Appendix. Two electrons on a sphere: response to radius, mass, screening and cutoff

Model and question

The HgS shell of a CdS/HgS/CdS quantum-dot quantum well is modelled as a sphere of radius R and zero thickness. It holds two electrons of parabolic mass μmₑ, with energies measured from the one-electron ground level. They repel through e²/(4πε₀εr₁₂), where r₁₂ is the chord between them. We assume R = 2 nm and μ = 0.05, and give all space the compiled static dielectric constant of CdS, ε = 8.42 (Rakita 2019). The results belong to this model.

How does the correlation energy respond when (a) R is doubled, (b) μ is doubled, or (c) ε is replaced by the compiled high-frequency value 5.3 (Rakita 2019)? And (d), how does the basis error respond when the highest orbital angular momentum L is raised from 2 to 5?

The series

The effective units are a* = a₀ε/μ and E* = Eₕμ/ε², with a₀ the Bohr radius and Eₕ the hartree. Put ρ = R/a*. Initially a* = 8.91 nm, E* = 19.2 meV and ρ = 0.224.

The nodeless ground state is invariant under rotation and exchange, so it is a singlet and a function of the interelectronic angle θ. With s = sin(θ/2), r₁₂ = 2Rs and averages are ⟨g⟩ = ∫₀¹ 2s g ds. The Hamiltonian is

H/E* = K/ρ² + v/ρ,
Kg = −(4s)⁻¹ d/ds[s(1 − s²) dg/ds],
v = 1/(2s) = Σₗ Pₗ(cos θ), l = 0, 1, 2, …

The normalised eigenfunctions of K are √(2l+1) Pₗ, with eigenvalues l(l+1); by the addition theorem each places both electrons in angular momentum l. For small ρ the repulsion is the perturbation. The constant function has energy E*/ρ, and we define the correlation energy as Ec = E − E*/ρ.

In units of E*, wave l couples to the constant by 1/[ρ√(2l+1)] across a gap l(l+1)/ρ². The radius cancels from the second-order increment:

δₗ = −1/[l(l+1)(2l+1)] = −1/[2λ(λ² − 1/4)], λ = l + 1/2, l ≥ 1. (1)

For large l this approaches −(1/2)λ⁻³. Since −δₗ = 1/l + 1/(l+1) − 4/(2l+1), the sum through L is 4h(2L+1) − 3h(L) − h(L+1) − 3, with h(n) the harmonic numbers. Their logarithmic growth gives the limit

E₂ = 4 ln 2 − 3 = −0.2274. (2)

Equation (1) can also be written −δₗ = (1/4)[l⁻² − (l+1)⁻²][1 − (2l+1)⁻²]. The first bracket telescopes, and for l > L the second lies between 1 − (2L+3)⁻² and 1. The omitted tail is therefore

t(L) = −(1/4)(L+1)⁻² + O((L+1)⁻⁴). (3)

The first-order wavefunction is 1 + ρf, where Kf = 1 − v and ⟨f⟩ = 0 give f = 2 ln(1+s) − 1. The term of ρf linear in s is r₁₂/a*, the cusp, which a finite sum of Pₗ(1 − 2s²) lacks because it is even in s. The third-order coefficient is E₃ = ⟨f(v − 1)f⟩ = 8[(ln 2)² − 5 ln 2 + 3] = 0.1177, so

E/E* = 1/ρ + E₂ + E₃ρ + O(ρ²). (4)

Prediction by reasoning

(a) Doubling R halves the Coulomb term E*/ρ. Squared couplings and gaps both fall by four, leaving E*E₂ unchanged. The leading response of Ec is of third order and positive: the third-order term rises by E*E₃ρ = 0.51 meV, evaluated at the initial ρ.

(b) Doubling μ leaves the Coulomb term unchanged and halves the gaps, so the second-order energy doubles. Because ρ doubles as in (a) while E* also doubles, the full Ec is twice that of (a). It should thus grow in magnitude by somewhat less than two.

(c) Weaker screening multiplies the couplings by 1.59 at fixed gaps, and hence the second-order energy by 2.52. Since ρ rises too, the positive E₃ should reduce this factor.

(d) Raising L from 2 to 5 doubles L + 1. By (3) the energy falls and the basis error drops to about a quarter.

Calculation

To go beyond (4), we diagonalise in the explicitly correlated basis sⁱ, i = 0, …, 6. The overlap and operator matrices are

Sᵢⱼ = 2/(i+j+2), vᵢⱼ = 1/(i+j+1), Kᵢⱼ = ij/[(i+j)(i+j+2)], K₀₀ = 0.

The lowest root w of det(K + ρv − wS) = 0 gives the variational value Ec = E*(w − ρ)/ρ². Energies below are in meV.

Case | ρ | E*/ρ | E*E₂ | E*(E₂ + E₃ρ) | variational Ec
initial | 0.224 | 85.5 | -4.36 | -3.86 | -3.90
(a) | 0.449 | 42.8 | -4.36 | -3.35 | -3.52
(b) | 0.449 | 85.5 | -8.73 | -6.70 | -7.04
(c) | 0.357 | 135.8 | -11.01 | -8.98 | -9.26

In each row the variational value lies between the second- and third-order values. Change (a) raises Ec by 0.38 meV, which is 0.75 of the third-order prediction; the difference comes from the higher orders in (4). Changes (b) and (c) multiply Ec by 1.80 and 2.37, both below the second-order factors, as predicted.

The scaled correlation energy Ec/E* depends on ρ alone, so all four cases lie on the single variational curve in the plot, with (a) and (b) at the same point, ρ = 0.449. The curve leaves the second-order value E₂ = −0.2274 with slope E₃ and then bends below the third-order line. This bending is why doubling R raises Ec by less than the third-order prediction.

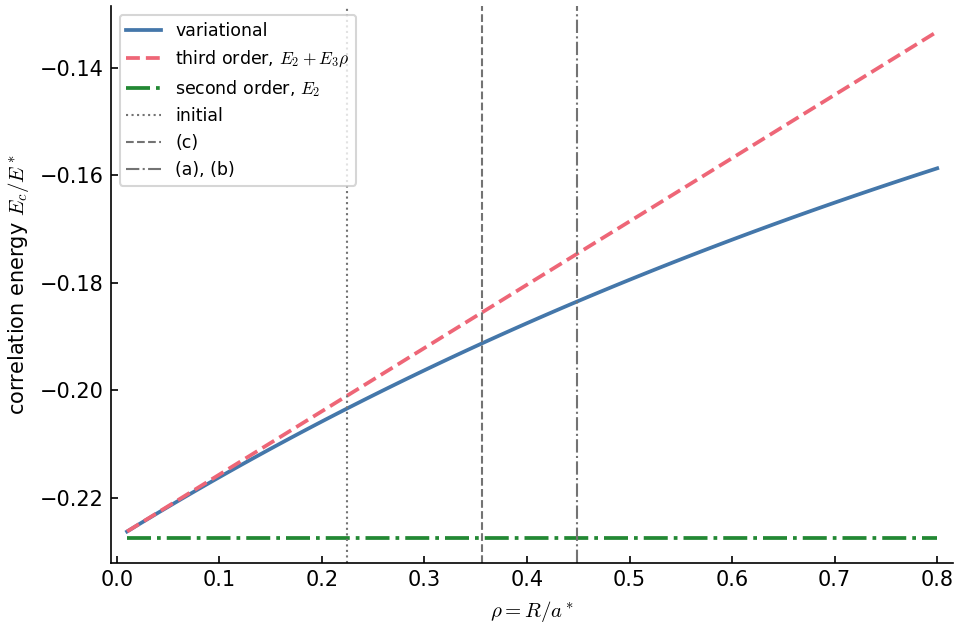

For (d), equations (1) and (2) give second-order errors −E*t(L) of 0.526 and 0.133 meV, a ratio of 0.252. The partial waves through L span the even powers s⁰, s², …, s²ᴸ. Diagonalising in these at the initial ρ leaves energies 0.366 and 0.0887 meV above the explicitly correlated one, a ratio of 0.242, again about a quarter.

Finally, t(L) contains no parameter of the shell. A given cutoff therefore recovers the same fraction of the second-order energy in all four rows. To hold the absolute second-order error fixed at large L, the quantity L + 1 must scale as √μ/ε, independently of R.